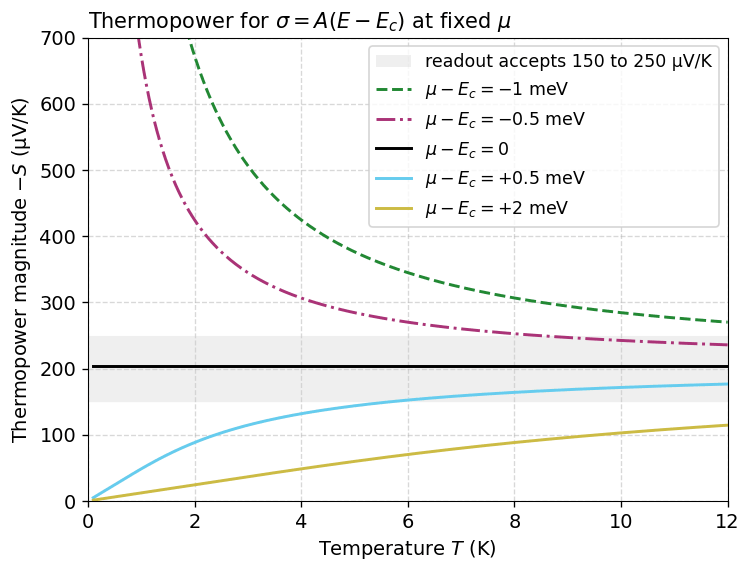

**Figure 1.** Calculated diffusion thermopower $S$ (plotted as $-S$) against temperature $T$. The energy-resolved conductivity is $\sigma=A(E-E_c)$ above the edge $E_c$ and zero below it, with $A$ constant. Each curve has a fixed chemical potential $\mu$. Grey: accepted readout range.

For a sensor that must give the same thermopower from 2 to 12 K, we choose $\mu=E_c$ and adjust a gate to hold it there as $T$ changes, since at fixed carrier density $\mu$ would drift. The mean energy at which current is carried, measured from $\mu$, then grows in proportion to $T$. The magnitude $-S$ is this energy divided by $eT$, with $e$ the elementary charge, so the black line is level.

The tolerance on $\mu$ follows from where the neighbouring curves enter the grey band. Since $S$ depends only on $(\mu-E_c)/k_BT$, where $k_B$ is Boltzmann's constant, an allowed offset shrinks in proportion to the lowest operating temperature. The light-blue curve enters near 6 K, which gives $+0.5\times2/6\approx+0.17$ meV at 2 K. The magenta curve's entry, scaled in the same way, gives about $-0.12$ meV. A setting error should therefore preferably fall above the edge. These limits assume elastic scattering, no collisions between electrons, and a uniform lattice temperature, which excludes phonon drag.